# Uniform and spread barriers in internal photoemission

For a single uniform barrier on a metal with a very deep occupied band, internal photoemission follows the familiar quadratic law. Let $Y$ be the yield per absorbed photon and $S=\sqrt{h\nu\,Y}$. Plotted against photon energy $h\nu$, $S$ is a straight line, and every tangent meets the energy axis at the barrier. That limit is the dotted line below. The other curves show how the tangent's intercept moves in a cold-metal model when the barriers have a Gaussian spread, when the band has finite depth, and when both apply.

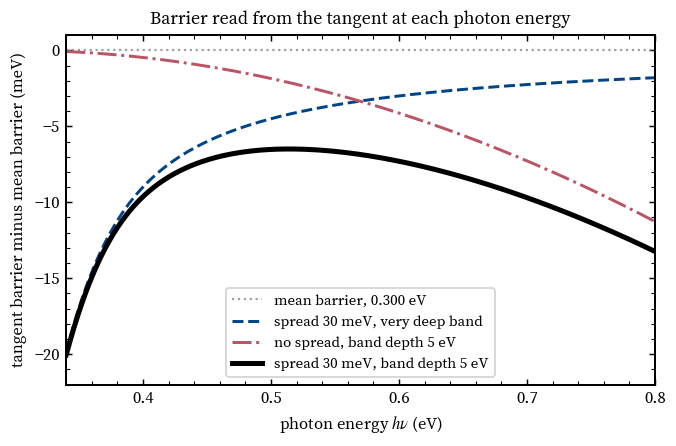

A tangent meets the axis at $\phi_{\rm app}=h\nu-S/S'$, so

$$\frac{d\phi_{\rm app}}{d(h\nu)}=\frac{S\,S''}{S'^2}.$$

The slope of each curve in the figure therefore has the sign of the curvature of the original plot. The dashed blue curve rises: low barriers add signal near threshold and make $S$ convex. The dash-dotted curve falls: with finite band depth, the escape cone opens less quickly at high energy and makes $S$ concave. Together they must pass through a point where $S''=0$, and there the black curve has its maximum.

So the straight line of the uniform limit survives locally, but its exact intercept does not. The two curvatures have opposite signs and can cancel. The two shifts are both negative and add. Read the height of the black maximum: that error remains where the plot is locally straight.

The position of the maximum follows from how the shifts scale. With $x$ the photon energy above the mean barrier, $\sigma$ the standard deviation of the barriers, and $A$ the band depth plus the mean barrier, the total lowering is approximately

$$\frac{\sigma^2}{x}+\frac{x^2}{4A}.$$

At its minimum, the first term is twice the second. Check this directly above the black maximum by comparing the distances of the two coloured curves from zero.

Their crossing, where the terms are equal, lies further right, at an excess energy larger by $2^{1/3}\approx1.26$. It sits near 0.57 eV, or 0.27 eV above the mean barrier. Dividing by 1.26 gives 0.21 eV, which puts the maximum near 0.51 eV.

This balance belongs to a model without quantum reflection at the interface. A sharp potential step would raise the fitted barrier by tens of meV, outweighing both shifts, so 0.51 eV is not a recommended working point for a real contact.

Within the model, the familiar limits return in different ways. As the spread vanishes, the maximum moves down towards threshold and its error goes to zero, leaving the falling curve. As the band deepens, the maximum moves to ever higher photon energy, leaving the rising one. A maximum at finite excess energy needs both departures from the uniform, deep-band limit.